# Does a conditioner with more diamonds wear my pad faster?

**Question.** I condition a soft polyurethane pad for copper buffing by drawing a diamond disc over it. Suppose I replace the disc by one with more diamonds but keep the total load and the speed. The diamonds are sharp cones of equal angle, and their tips need not share the load evenly. Does the pad lose material faster? And what changes, if the cut rate doesn't?

---

**Answer.** The cut rate stays the same. If the cones share the load equally on both discs, the grooves become shallower. For total load $F$, pad hardness $H$ and cone half-angle $\theta$, the groove cross-sections add up to

$$S=\frac{2F}{\pi H\tan\theta},$$

which contains neither the number of cones nor their individual loads. The problems below build this up from a single cone.

**Premises and conventions**

- $\theta$ is the angle between a cone's axis and its flank, with $0<\theta<\pi/2$. The axis is vertical.
- Each cone moves horizontally at speed $v$ and meets a flat pad surface. Grooves do not overlap.
- The front half of the cone alone carries load. Ridges beside the groove carry none.
- $H$ is the vertical load divided by the horizontal projection of the loaded contact. It is the same at every depth and load.
- A fraction $\eta$ of the groove volume leaves as debris, and the rest stays on the pad. All cones have the same $\eta$.

## Problem 1: How deep does one cone go?

A cone carries the load $f$. Find its contact radius $a$ at the level of the pad surface, and its depth $d$.

**Solution.** Seen from above, the loaded contact is the front half of a disc of radius $a$. With polar coordinates centred on the axis and $\varphi=0$ pointing forward,

$$f=\int_{-\pi/2}^{\pi/2}\int_0^a H\,r\,dr\,d\varphi=\frac{\pi}{2}Ha^2 .$$

Hence

$$a=\sqrt{\frac{2f}{\pi H}} .$$

The flank gives $a=d\tan\theta$, so

$$d=\frac{1}{\tan\theta}\sqrt{\frac{2f}{\pi H}} .$$

Four times the load doubles the depth.

## Problem 2: How large is its groove?

Find the cross-section $s$ of the groove, taken perpendicular to the motion and below the original surface.

**Solution.** At lateral distance $y$ from the centre line, the groove has depth $(a-|y|)/\tan\theta$. Therefore

$$s=2\int_0^a\frac{a-y}{\tan\theta}\,dy=\frac{a^2}{\tan\theta} .$$

Problem 1 gives $a^2=2f/(\pi H)$, and so

$$s=\frac{2f}{\pi H\tan\theta} .$$

Width and depth each grow as $\sqrt f$. Their product, and with it the groove area, is proportional to $f$.

## Problem 3: What happens when many cones share the load?

Let $N$ cones carry loads $f_1,\dots,f_N\ge 0$ with $\sum_i f_i=F$. Find the total groove area and the volume of debris cut per unit time.

**Solution.** The prefactor of $f$ in Problem 2 is common to all cones, so it comes out of the sum:

$$S=\sum_{i=1}^N s_i=\frac{2}{\pi H\tan\theta}\sum_{i=1}^N f_i=\frac{2F}{\pi H\tan\theta} .$$

In a time $dt$ every groove grows by the length $v\,dt$. The groove volume made is $Sv\,dt$, of which the fraction $\eta$ becomes debris:

$$\boxed{\;\dot V=\eta vS=\frac{2\eta vF}{\pi H\tan\theta}\;}$$

No step used equal loads. A cone that carries nothing adds nothing, and the load it leaves to the others cuts its share there.

The number does appear in the depth. For equal loads $f_i=F/N$,

$$d=\frac{1}{\tan\theta}\sqrt{\frac{2F}{\pi HN}}\propto N^{-1/2} .$$

## Problem 4: Is the conical shape needed?

Replace the cones by equal tips whose surface rises as $z=c\,r^n$ above the apex, with $c>0$ and $n>0$. Keep the other premises. How does the total groove area depend on $N$ when the load is shared equally?

**Solution.** The loaded contact is still half a disc, so $a=\sqrt{2f/(\pi H)}$ as before. The groove area is now

$$s=2\int_0^a c\,(a^n-y^n)\,dy=\frac{2nc}{n+1}\,a^{n+1}
=\frac{2nc}{n+1}\left(\frac{2f}{\pi H}\right)^{(n+1)/2} .$$

Setting $f=F/N$ and multiplying by $N$ gives

$$S_N=N^{(1-n)/2}\,S_1 ,$$

where $S_1$ is the groove area of one tip under the full load $F$.

The exponent vanishes for $n=1$, the cone. There $c=1/\tan\theta$, and the formula returns Problem 2. For a paraboloid, $n=2$, the total falls as $N^{-1/2}$. Within this family of shapes, independence of the number therefore requires the cone.

Only the cone's line stays level as tips are added; the line for $n=1/2$ rises and the one for the paraboloid falls. Plotted is the total groove area $S_N$ for equally shared load, relative to the area $S_1$ of a single tip of the same shape, with $F$, $H$ and each shape's $c$ held fixed.

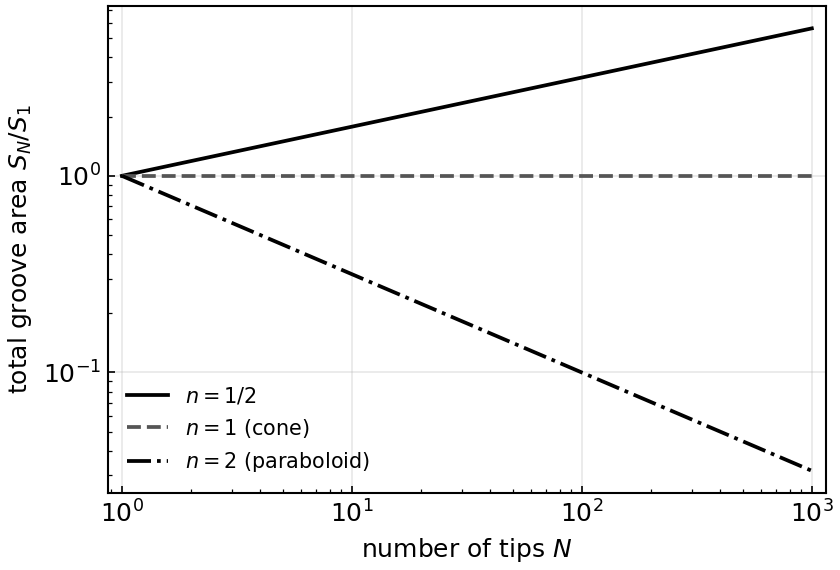

## Problem 5: Is there room for the grooves?

The disc is drawn in a straight line without turning and covers a swath of width $D$. For which $N$ do the groove widths fit side by side into $D$, whatever the sharing?

**Solution.** Each groove has width $2a_i$. The Cauchy–Schwarz inequality gives $\sum_i\sqrt{f_i}\le\sqrt{NF}$, with equality for equal loads. Thus

$$\sum_{i=1}^N 2a_i=2\sqrt{\frac{2}{\pi H}}\sum_{i=1}^N\sqrt{f_i}\le\sqrt{\frac{8NF}{\pi H}} .$$

The right-hand side is at most $D$ if

$$N\le N_{\rm fit}=\frac{\pi HD^2}{8F} .$$

The widths then fit for every sharing. The diamonds must still be placed at lateral positions that keep their grooves apart. Above $N_{\rm fit}$, equally loaded cones must overlap in their tracks, and the premise of a flat surface ahead of each cone is lost.

## Problem 6: What does this give for the soft buffing pad?

Take a model of a soft polyurethane pad for copper buffing. Its assumed hardness is $H=$ 20 MPa. The diamonds are cones of assumed half-angle 60° and assumed height 80 µm, and the assumed debris fraction is $\eta=$ 0.05.

The total load is 10 N, the speed is 0.5 m/s and the swath is 100 mm wide. The disc makes one straight pass over flat pad, with its diamonds placed so that their grooves stay apart. Compare three cases:

- **A:** 200 cones share the load equally.
- **B:** 2000 cones share the load equally.
- **C:** of 200 cones, 20 carry half the load in equal parts, and the other 180 carry the other half in equal parts.

Find the groove depths, the cut rate and the thickness of pad removed in the pass.

**Solution.** First check the room. Problem 5 gives $N_{\rm fit}=$ 7850, which exceeds the number of cones in each case.

Next, Problem 1 gives the depth for each load, and $s=d^2\tan\theta$ gives the groove area. The last column is summed over the cones in that row.

| Case | Cones | Load per cone (N) | Depth (µm) | Groove area, summed (mm²) |
|---|---:|---:|---:|---:|
| A | 200 | 0.0500 | 23.0 | 0.184 |
| B | 2000 | 0.00500 | 7.28 | 0.184 |
| C, heavily loaded | 20 | 0.250 | 51.5 | 0.0919 |
| C, lightly loaded | 180 | 0.0278 | 17.2 | 0.0919 |

The deepest groove is shallower than the cones are high, so the conical shape applies throughout. The two rows of case C add up to 0.184 mm², the same total as in A and in B.

All three cases therefore have the same cut rate,

$$\dot V=\eta vS ,$$

which is 4.59 mm³/s.

For the removed thickness, consider a stretch of length $L$ that every cone crosses. It loses the debris volume $\eta SL$ from an area $DL$. Counting debris at the pad's original density, pores included, the mean thickness removed is

$$h=\frac{\eta SL}{DL}=\frac{\eta S}{D} ,$$

or 91.9 nm per pass. The speed cancels, because a faster pass cuts at a higher rate for a shorter time.

So in this model, going from 200 to 2000 equally loaded diamonds leaves the pad loss unchanged and makes each groove shallower by a factor of 3.16. To halve the loss per pass with the same cones, pad and swath, halve the total load.